# Nitrogen threshold for converting SiC to silicon nitride and carbon

## Problem 1. The driving force

**Lecturer:** Silicon carbide sits at temperature $T$ and fixed total pressure in a large reservoir of ideal gas, which holds the nitrogen partial pressure at $p$. The solids are bulk phases without interface or strain energy, and their chemical potentials are taken as independent of pressure. There is no oxygen, and $\mathrm{Si_3N_4}$ is the one nitrogen compound we admit. Find the change of Gibbs energy per mole of nitride formed.

### Solution

**Student:** One formula unit of nitride needs three silicon atoms and four nitrogen atoms, which leaves three carbon atoms over:

$$3\,\mathrm{SiC}+2\,\mathrm{N_2}\rightleftharpoons\mathrm{Si_3N_4}+3\,\mathrm{C}.$$

But the same bonds are broken and made at any pressure. Why should $p$ matter?

**Lecturer:** It enters through the chemical potential of the gas. At fixed temperature an ideal gas obeys $d\mu=RT\,dp/p$, with $R$ the gas constant. Integrating from the standard pressure $p_0$, which we set to 1 bar, gives

$$\mu_{\mathrm{N_2}}=\mu^\circ_{\mathrm{N_2}}+RT\ln\frac{p}{p_0}.$$

For each condensed substance we define the activity $a_i$ by $\mu_i=\mu_i^\circ+RT\ln a_i$, where $\mu_i^\circ$ belongs to the pure phase. For carbon that phase is graphite, and the subscript "nit" means the nitride. Forming $d\xi$ moles of nitride changes the Gibbs energy of solids and reservoir together by $\Delta_rG\,d\xi$, where

$$\Delta_rG=\mu_{\mathrm{nit}}+3\mu_{\mathrm C}-3\mu_{\mathrm{SiC}}-2\mu_{\mathrm{N_2}}.$$

Collecting the standard terms into $\Delta_rG^\circ$ leaves

$$\Delta_rG=\Delta_rG^\circ+RT\ln\frac{a_{\mathrm{nit}}\,a_{\mathrm C}^3}{a_{\mathrm{SiC}}^3}-2RT\ln\frac{p}{p_0}.\tag{1}$$

By the second law at fixed temperature and total pressure, the reaction can advance when $\Delta_rG<0$. Raising $p$ lowers $\Delta_rG$, so it favours the nitride.

## Problem 2. The standard term

**Lecturer:** Express $\Delta_rG^\circ$ through the standard Gibbs energies of formation of the two compounds, each per mole of formula units at temperature $T$.

### Solution

**Lecturer:** With pure silicon, graphite and nitrogen gas at $p_0$ as reference states, the definitions are

$$\Delta G_f(\mathrm{SiC})=\mu^\circ_{\mathrm{SiC}}-\mu^\circ_{\mathrm{Si}}-\mu^\circ_{\mathrm C},$$

$$\Delta G_f(\mathrm{Si_3N_4})=\mu^\circ_{\mathrm{nit}}-3\mu^\circ_{\mathrm{Si}}-2\mu^\circ_{\mathrm{N_2}}.$$

Subtract three times the first from the second. What remains is $\mu^\circ_{\mathrm{nit}}+3\mu^\circ_{\mathrm C}-3\mu^\circ_{\mathrm{SiC}}-2\mu^\circ_{\mathrm{N_2}}$, so

$$\Delta_rG^\circ=\Delta G_f(\mathrm{Si_3N_4})-3\,\Delta G_f(\mathrm{SiC}).\tag{2}$$

**Student:** You have brought in elemental silicon, which is not in the reaction. Won't the answer depend on whether I call it solid or liquid?

**Lecturer:** Raise $\mu^\circ_{\mathrm{Si}}$ by any amount $\delta$. The formation energy of the carbide drops by $\delta$ and that of the nitride by $3\delta$, so (2) changes by $-3\delta+3\delta=0$. Either choice serves, provided both formation energies use the same one.

## Problem 3. The threshold

**Lecturer:** Let carbide, nitride and graphite be pure, separate phases, so that their activities are 1. Find the nitrogen pressure $p^*$ at which all three coexist, and the equilibrium state on either side of it.

### Solution

**Student:** Setting (1) to zero gives $2RT\ln(p^*/p_0)=\Delta_rG^\circ$. With (2),

$$\boxed{p^*=p_0\exp\!\left[\frac{\Delta G_f(\mathrm{Si_3N_4})-3\,\Delta G_f(\mathrm{SiC})}{2RT}\right]}\tag{3}$$

I object to calling this a threshold, though. The equilibrium constant is finite, so shouldn't a little nitride form at any pressure?

**Lecturer:** For that, $\Delta_rG$ would have to depend on how much has formed. Put (3) back into (1):

$$\Delta_rG=2RT\ln\frac{p^*}{p}.\tag{4}$$

A pure phase has unit activity whatever its amount, and the reservoir fixes $p$, so (4) does not contain $\xi$. Starting from $n$ moles of carbide, the Gibbs energy is the straight line

$$G(\xi)=G(0)+2RT\,\xi\ln\frac{p^*}{p},\qquad 0\le\xi\le\frac n3.$$

For $p<p^*$ the slope is positive and the minimum lies at $\xi=0$, with no nitride. For $p>p^*$ the slope is negative and the minimum lies at $\xi=n/3$, with all the carbide converted. Under our premises there is therefore a driving force to form the nitride only above $p^*$. This fixes the direction and the final state, and leaves the rate undetermined.

**Student:** The 2 in the denominator still looks arbitrary. I could double the reaction equation, or choose another $p_0$.

**Lecturer:** Doubling gives $2\Delta_rG^\circ$ over $4RT$, which is the same exponent: it is the standard Gibbs energy per mole of $\mathrm{N_2}$, divided by $RT$. Replacing $p_0$ by $p_0'$ raises $\mu^\circ_{\mathrm{N_2}}$ by $RT\ln(p_0'/p_0)$ and lowers $\Delta_rG^\circ$ by twice that. The exponential gains the factor $p_0/p_0'$, which cancels the change of the prefactor.

## Problem 4. The effect of temperature

**Lecturer:** Write each formation energy as $\Delta G_f=\Delta H_f-T\Delta S_f$, with constant enthalpy and entropy of formation. Find how $p^*$ varies with $T$, and the temperature $T^*$ at which a given pressure $p$ is the threshold.

### Solution

**Lecturer:** By (2), the reaction enthalpy and entropy are

$$\Delta_rH^\circ=\Delta H_f(\mathrm{Si_3N_4})-3\Delta H_f(\mathrm{SiC}),$$

$$\Delta_rS^\circ=\Delta S_f(\mathrm{Si_3N_4})-3\Delta S_f(\mathrm{SiC}).$$

Equation (3) then gives

$$\ln\frac{p^*}{p_0}=\frac{\Delta_rH^\circ}{2RT}-\frac{\Delta_rS^\circ}{2R},\qquad\frac{d\ln(p^*/p_0)}{dT}=-\frac{\Delta_rH^\circ}{2RT^2}.\tag{5}$$

**Student:** Surely a hotter furnace makes the carbide easier to nitride?

**Lecturer:** Not at equilibrium, if the reaction is exothermic. For $\Delta_rH^\circ<0$ the derivative is positive, so heating raises the pressure needed. Setting $p^*=p$ in (5) gives

$$T^*=\frac{\Delta_rH^\circ}{\Delta_rS^\circ+2R\ln(p/p_0)},\tag{6}$$

which for an exothermic reaction is positive when the denominator is negative. In that case (4) becomes $\Delta_rG=\Delta_rH^\circ(1-T/T^*)$. The nitride is favoured below $T^*$ and the carbide above it.

## Problem 5. Without graphite

**Lecturer:** Keep carbide and nitride pure, but let the surroundings fix a carbon activity $a_{\mathrm C}$ that may be less than 1. Find the threshold and its lowest possible value. Take the silicon reference to be the stable condensed form at $T$, and suppose $\Delta G_f(\mathrm{SiC})<0$.

### Solution

**Student:** Setting (1) to zero now gives

$$p^*(a_{\mathrm C})=p^*\,a_{\mathrm C}^{3/2},\tag{7}$$

where $p^*$ without an argument is still (3). That seems to ruin your threshold. Can't I make it as small as I like by removing carbon?

**Lecturer:** Not while the carbide remains stable. Its equilibrium with its elements requires $\mu_{\mathrm{SiC}}=\mu_{\mathrm{Si}}+\mu_{\mathrm C}$, or

$$a_{\mathrm{Si}}\,a_{\mathrm C}=\exp\frac{\Delta G_f(\mathrm{SiC})}{RT}.$$

Neither activity can exceed 1 at equilibrium, because the pure element would then separate out. Hence

$$\exp\frac{\Delta G_f(\mathrm{SiC})}{RT}\le a_{\mathrm C}\le1.$$

Insert the lower limit into (7). The formation energy of the carbide cancels, leaving

$$p^*_{\mathrm{Si}}=p_0\exp\frac{\Delta G_f(\mathrm{Si_3N_4})}{2RT}.\tag{8}$$

This is also the coexistence pressure of $3\,\mathrm{Si}+2\,\mathrm{N_2}\rightleftharpoons\mathrm{Si_3N_4}$. Since (7) increases with $a_{\mathrm C}$, the threshold lies between $p^*_{\mathrm{Si}}$ at silicon saturation and $p^*$ at graphite saturation.

## Problem 6. Crystal growth in nitrogen

**Lecturer:** A SiC crystal grows at 2000 °C under a nitrogen partial pressure of 10 mbar. Treat the crystal as pure and in equilibrium with the vapour next to it. Decide whether it can convert to nitride, and find the temperature at which the answer changes. Use a model system with the following assumed round parameters, constant at all temperatures considered and referred to the silicon phase that is stable at the growth temperature.

| Model compound | Assumed $\Delta H_f$ (kJ/mol) | Assumed $\Delta S_f$ (J/(mol K)) |
|---|---|---|
| $\mathrm{SiC}$ | −120 | −40 |
| $\mathrm{Si_3N_4}$ | −880 | −400 |

### Solution

**Student:** The absolute temperature is 2273.15 K. The formation energies are -29.1 kJ/mol for the carbide and 29.3 kJ/mol for the nitride. By (2), $\Delta_rG^\circ$ is 116.5 kJ/mol, and $2RT$ is 37.8 kJ/mol. The exponent in (3) is then 3.08, and the model's threshold is **21.8 bar**.

**Lecturer:** That exceeds the applied pressure by a factor of 2200. Equation (4) gives $\Delta_rG$ as 291 kJ per mole of nitride. It is positive, so the model crystal does not convert, and nitride in contact with graphite is driven back to carbide and nitrogen.

**Student:** But the growth vapour carries silicon and carbon too. What if it is rich in silicon?

**Lecturer:** In an ideal mixture the other molecules leave $\mu_{\mathrm{N_2}}$ unchanged at fixed $p$. They act through the activities, which Problem 5 has bounded. Here $a_{\mathrm C}$ cannot fall below 0.215, and (8) gives a lowest threshold of 2.17 bar. That is still above the applied pressure, so the model crystal resists nitridation at every allowed carbon activity.

**Student:** Your verdict rests on assumed numbers. How far could they move before it fails?

**Lecturer:** At unit activities, (1) says that conversion at this temperature and pressure requires $\Delta_rG^\circ<2RT\ln(p/p_0)$. The right side is -174 kJ/mol and contains no assumed parameter. The model's $\Delta_rG^\circ$ would have to drop by more than 291 kJ/mol to get below it. The threshold itself moves by a factor of ten for each change of $2RT\ln10$, or 87 kJ/mol, in $\Delta_rG^\circ$.

**Student:** Then may I cool the furnace under the same nitrogen pressure and keep that verdict?

**Lecturer:** You may down to a crossing temperature that depends on the carbon activity. Take graphite saturation, $a_{\mathrm C}=1$, first. The model has a reaction enthalpy of -520 kJ/mol and a reaction entropy of -280 J/(mol K), so by (5) its threshold falls on cooling:

| Temperature (°C) | $\Delta_rG^\circ$ (kJ/mol) | $p^*$ (bar) |
|---|---|---|
| 2000 | 116.5 | 21.8 |
| 1700 | 32.5 | 2.69 |
| 1400 | -51.5 | 0.157 |
| 1100 | -135.5 | 0.00265 |

Equation (6) puts the crossing with 10 mbar at 1458 K, or 1185 °C. Below that temperature the model favours nitride and graphite. At lower carbon activity the threshold (7) is lower, so the crossing lies higher. It is highest at saturation with the model's silicon phase, where setting $p^*_{\mathrm{Si}}=p$ in (8) gives

$$T^*_{\mathrm{Si}}=\frac{\Delta H_f(\mathrm{Si_3N_4})}{\Delta S_f(\mathrm{Si_3N_4})+2R\ln(p/p_0)}.$$

This is 1846 K, or 1573 °C, and the verdict for every allowed carbon activity holds down to that temperature. At 2000 °C the crystal is 427 K above $T^*_{\mathrm{Si}}$, and the model's stable state is silicon carbide in nitrogen gas.

Setting the thresholds (3) and (8) equal to the applied pressure gave the two crossing temperatures, and the plot shows both thresholds against temperature for the assumed enthalpies and entropies. Above the upper curve the nitride is favoured at every allowed carbon activity, below the lower curve the carbide is, and between them the verdict depends on $a_{\mathrm C}$. Cooling from 2000 °C along the line at 10 mbar, the crystal enters this band at 1573 °C and leaves it at 1185 °C.

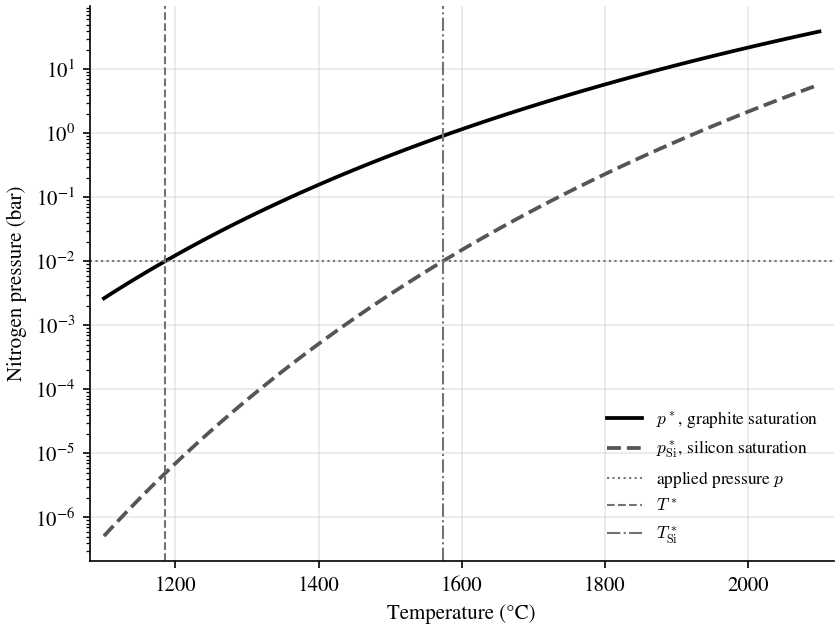

